# Accumulation-slope extrapolation of the insulator capacitance

The capacitance of a metal-insulator-semiconductor capacitor in accumulation stays below the insulator capacitance $C_{ox}$, because the accumulation layer acts in series with the insulator. A model with one exponential charge law gives $C_{ox}$ from a straight line.

## Premises and conventions

All charges and capacitances are per unit area, $q>0$, and $\beta=q/(kT)$. The semiconductor is n-type, and $V$ is the gate voltage relative to it. The model contains:

- an ideal insulator of capacitance $C_{ox}$, with no trap that changes its charge during the voltage sweep or the small-signal measurement;
- a classical electron gas in equilibrium in the half-space $x>0$, with Boltzmann statistics, $n=Ne^{\beta\psi}$;
- no donors and no holes.

The potential $\psi$ is zero where $n$ equals the reference concentration $N$. This fixes $\psi$ relative to the flat Fermi level. The zero of $V$ is chosen to absorb the work-function difference and any fixed insulator charge.

## Closed solution

Poisson's equation is $\psi''=qn/\varepsilon$. With surface concentration $n_s=Ne^{\beta\psi_s}$ and a field that vanishes at infinity, its solution is

$$
\beta\psi=\beta\psi_s-2\ln\!\left(1+\frac{x}{\lambda}\right),\qquad
n=\frac{n_s}{(1+x/\lambda)^2},\qquad
\lambda^2=\frac{2\varepsilon kT}{q^2n_s}.
$$

Integration over $x$ gives the magnitude of the electron charge, and its derivative gives the semiconductor capacitance:

$$
Q=qn_s\lambda=Q_0e^{\beta\psi_s/2},\qquad Q_0=\sqrt{2\varepsilon kTN},\qquad
C_s=\frac{dQ}{d\psi_s}=\frac{\beta Q}{2}.
$$

The gate voltage is $V=\psi_s+Q/C_{ox}$. Let $y=C_s/C_{ox}$ and $y_0=\beta Q_0/(2C_{ox})$. Then $\beta\psi_s=2\ln(y/y_0)$ and $\beta Q/C_{ox}=2y$, so

$$
y+\ln y=\frac{\beta V}{2}+\ln y_0,\qquad
y=W\!\left(y_0e^{\beta V/2}\right),\qquad
\frac{C}{C_{ox}}=\frac{y}{1+y},
$$

where $W$ is the principal Lambert function. Since $dy/dV=(\beta/2)\,y/(1+y)$,

$$
\frac{1}{C}\frac{dC}{dV}=\frac{\beta}{2}\frac{1}{(1+y)^2}
=\frac{\beta}{2}\left(1-\frac{C}{C_{ox}}\right)^2 .
$$

With $S=\sqrt{|dC/dV|/C}$ the result is

$$
\boxed{S=\sqrt{\frac{q}{2kT}}\left(1-\frac{C}{C_{ox}}\right)}
$$

For a hole gas the signs of $\psi$ and $V$ reverse and $dC/dV$ is negative; the modulus gives the same line. Two points $a$ and $b$ on it determine its intercept on the $C$ axis:

$$
C_*=\frac{C_bS_a-C_aS_b}{S_a-S_b}=C_{ox}.
$$

## Numbers for an n-Ge capacitor

The temperature is 300 K and the equivalent oxide thickness (EOT) is 6 nm. With an assumed reference relative permittivity of 3.9 for the EOT, $C_{ox}$ is 575.5 nF/cm². The static relative permittivity of Ge is 16.2 (compiled value, Ioffe Institute). The reference concentration is an assumed 10¹⁵ cm⁻³. These inputs give $y_0$ = 0.116 and the following model values.

| $V$ (V) | $y$ | $n_s$ (cm⁻³) | $C$ (nF/cm²) | $S$ (V$^{-1/2}$) |
|---|---|---|---|---|
| 0.2 | 1.39 | 1.43 × 10¹⁷ | 334.3 | 1.843 |
| 0.3 | 2.67 | 5.30 × 10¹⁷ | 418.5 | 1.200 |
| 0.4 | 4.16 | 1.29 × 10¹⁸ | 463.9 | 0.8529 |

The first and last rows give $C_*$ = 575.5 nF/cm², which is $C_{ox}$. The largest capacitance in the table is 80.6 % of $C_{ox}$, so taking it as the insulator capacitance would give an EOT of 7.44 nm.

## Comparison with the general statement

Now let $C_s$ be any differentiable, increasing function of $Q$. From $1/C=1/C_{ox}+1/C_s$ and $dQ=C\,dV$,

$$
\frac{1}{C}\frac{dC}{dV}=\left(\frac{C}{C_s}\right)^2\frac{dC_s}{dQ},\qquad
S=\sqrt{\frac{\beta\gamma}{2}}\left(1-\frac{C}{C_{ox}}\right),\qquad
\gamma=\frac{2}{\beta}\frac{dC_s}{dQ}.
$$

The electron-gas model has $\gamma=1$ at every voltage. Two changes of its premises show what "strong" and "Boltzmann" accumulation mean.

**Donors.** Let $N$ also be the concentration of fully ionised donors, and let $u=\beta\psi_s>0$. The first integral of Poisson's equation, with zero field in the neutral bulk, gives $Q=Q_0\sqrt{e^u-1-u}$. Differentiation yields

$$
\gamma_D=1+\frac{2}{e^u-1}-\frac{u}{e^u-1-u}.
$$

This tends to 1 as $u\to\infty$, which is the limit $n_s\gg N$.

**Degeneracy.** Without donors, but with Fermi-Dirac statistics in a parabolic band of effective density of states $N_c$, let $\eta$ be the Fermi energy above the band edge at the surface, divided by $kT$. With $F_j$ normalised by $1/\Gamma(j+1)$, so that $dF_j/d\eta=F_{j-1}$, the first integral gives $Q=\sqrt{2\varepsilon kTN_cF_{3/2}(\eta)}$ and

$$
\gamma_F=\frac{2F_{-1/2}(\eta)}{F_{1/2}(\eta)}-\frac{F_{1/2}(\eta)}{F_{3/2}(\eta)}.
$$

For $\eta\to-\infty$ each $F_j$ tends to $e^\eta$ and $\gamma_F\to1$. This is the limit $n_s\ll N_c$.

When $\gamma$ varies, the two-point intercept shifts. With $c=C/C_{ox}$ and $g=\sqrt\gamma$, inserting $S_i=\sqrt{\beta/2}\,g_i(1-c_i)$ into the intercept formula gives

$$
\frac{C_*}{C_{ox}}-1=\frac{(1-c_a)(1-c_b)(g_b-g_a)}{g_a(1-c_a)-g_b(1-c_b)}.
$$

For a positive denominator, a rising $\gamma$ puts the intercept above $C_{ox}$ and a falling $\gamma$ puts it below.

Take the surface potentials of the last two table rows as points $a$ and $b$, and an assumed $N_c$ of 10¹⁹ cm⁻³. The Boltzmann relation $N_ce^\eta=Ne^u$ converts $u$ to $\eta$. Each charge law then gives its own $C$ and $S$.

| Charge law | $\gamma_a$ | $\gamma_b$ | $C_*/C_{ox}-1$ (%) |
|---|---|---|---|
| Boltzmann electrons | 1 | 1 | 0 |
| Boltzmann electrons and donors | 0.9918 | 0.9960 | 0.14 |
| Fermi-Dirac electrons | 0.9730 | 0.9380 | −1.2 |

At these two points, donors raise the extrapolated capacitance and degeneracy lowers it. The straight line with intercept $C_{ox}$ therefore belongs to the range $N\ll n_s\ll N_c$, with a classical accumulation layer and no trap response.

Donors pull $\gamma$ below the Boltzmann value of 1 mainly at small surface potential, whereas degeneracy does so at large surface potential. The slope factor of each charge law is plotted against $u=\beta\psi_s$ for $N$ = 10¹⁵ cm⁻³ and $N_c$ = 10¹⁹ cm⁻³. Between the points $a$ and $b$ the curve with donors rises towards 1, while the Fermi-Dirac curve falls away from it.

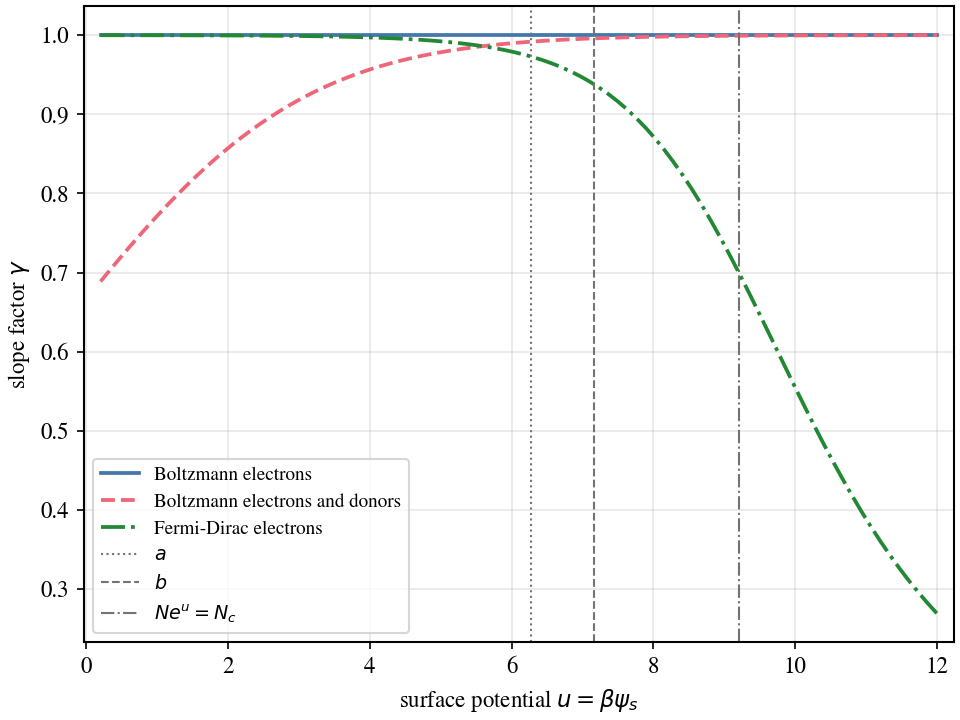

